Ripples on a growing metal film are amplified by an uphill current of adsorbed atoms and damped by smoothing. A linear model without deposition noise, with round parameters of the order expected for copper (001), turns initially white roughness of power $S_0$ into

$$\frac{S}{S_0}=e^{2T(2u^2-u^4)},\qquad u=\frac{k}{k_m},\quad T=\sigma_m t,$$

where $k_m$ is the fastest-growing wavenumber, $\sigma_m$ its amplitude growth rate and $t$ the time. Expanding the exponent to second order about $u=1$ gives the Gaussian $e^{2T-8T(u-1)^2}$. The figure compares the two after 67 monolayers (ML), when $T=1$, and after 321 ML, when $T=4.82$. The initial roughness is taken to be weak enough for slopes to remain in the linear range at both times.

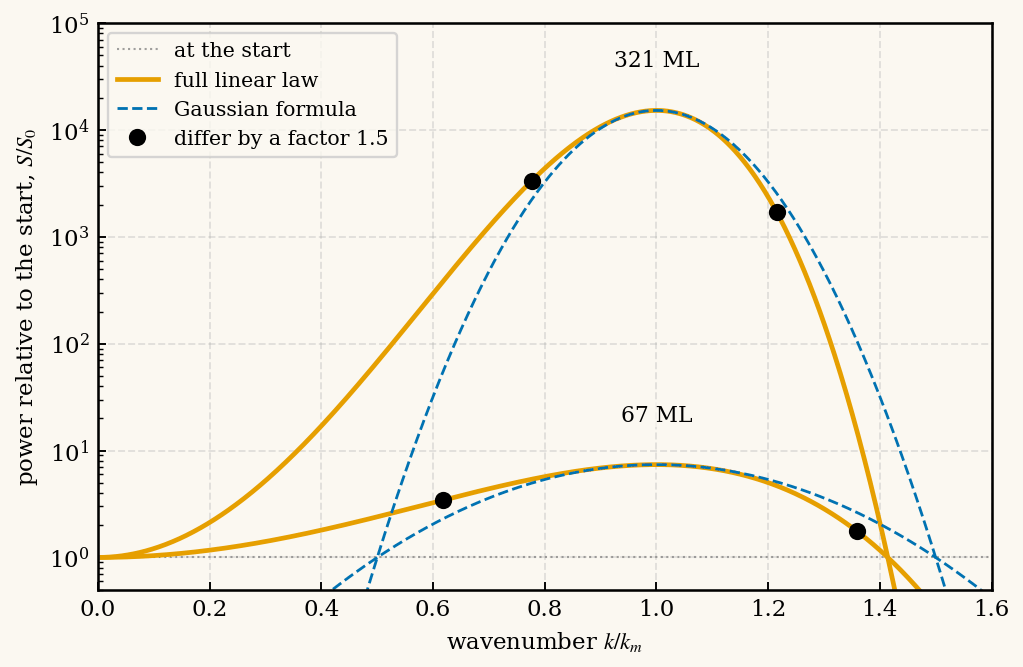

**The error in closed form.** Since $2u^2-u^4=1-(u-1)^2(u+1)^2$, the ratio $R$ of the full law to the Gaussian obeys

$$\ln R=2T(u-1)^2\left[4-(u+1)^2\right]=-2T\delta^3(4+\delta),\qquad \delta=u-1.$$

No approximation has been made here. The error is cubic in $\delta$, so it changes sign at the peak: the Gaussian must be too low on the long-wave side and too high on the short-wave side. The dashed curves do exactly this.

**The range.** Accept an error of up to a factor 1.5. Neglecting $\delta$ beside 4 gives

$$|\delta|\lesssim\left(\frac{\ln 1.5}{8T}\right)^{1/3}\approx0.37\,T^{-1/3}.$$

The predicted half-widths are 0.37 at 67 ML and 0.22 at 321 ML. Test them by measuring how far each black dot lies from $u=1$. In the lower pair the left dot is slightly farther out than the right one. That is the neglected factor $4+\delta$, which is smaller for negative $\delta$.

**Does the formula get worse with time?** In wavenumber its range shrinks, but the peak shrinks faster. The Gaussian's standard deviation is $1/(4\sqrt T)$, so the range measured in standard deviations is

$$4\sqrt T\times0.37\,T^{-1/3}\approx1.5\,T^{1/6}.$$

This grows, from about 1.5 to 1.9 between the two times. The dots show it vertically: on the lower curve the power at the left dot is still about half the peak value. Read the same ratio on the upper curve, and you find that the Gaussian now holds much farther down the flank.

**Where to stop using it.** For the height and central width of the peak, the Gaussian is good enough within the range above. For the fate of long waves it is not. Follow the dashed curves left to the dotted line: they cross it at $u=0.5$, which would mean that all waves longer than twice the favoured wavelength decay. The solid curves stay above that line all the way towards $u=0$, so those waves grow, only slowly.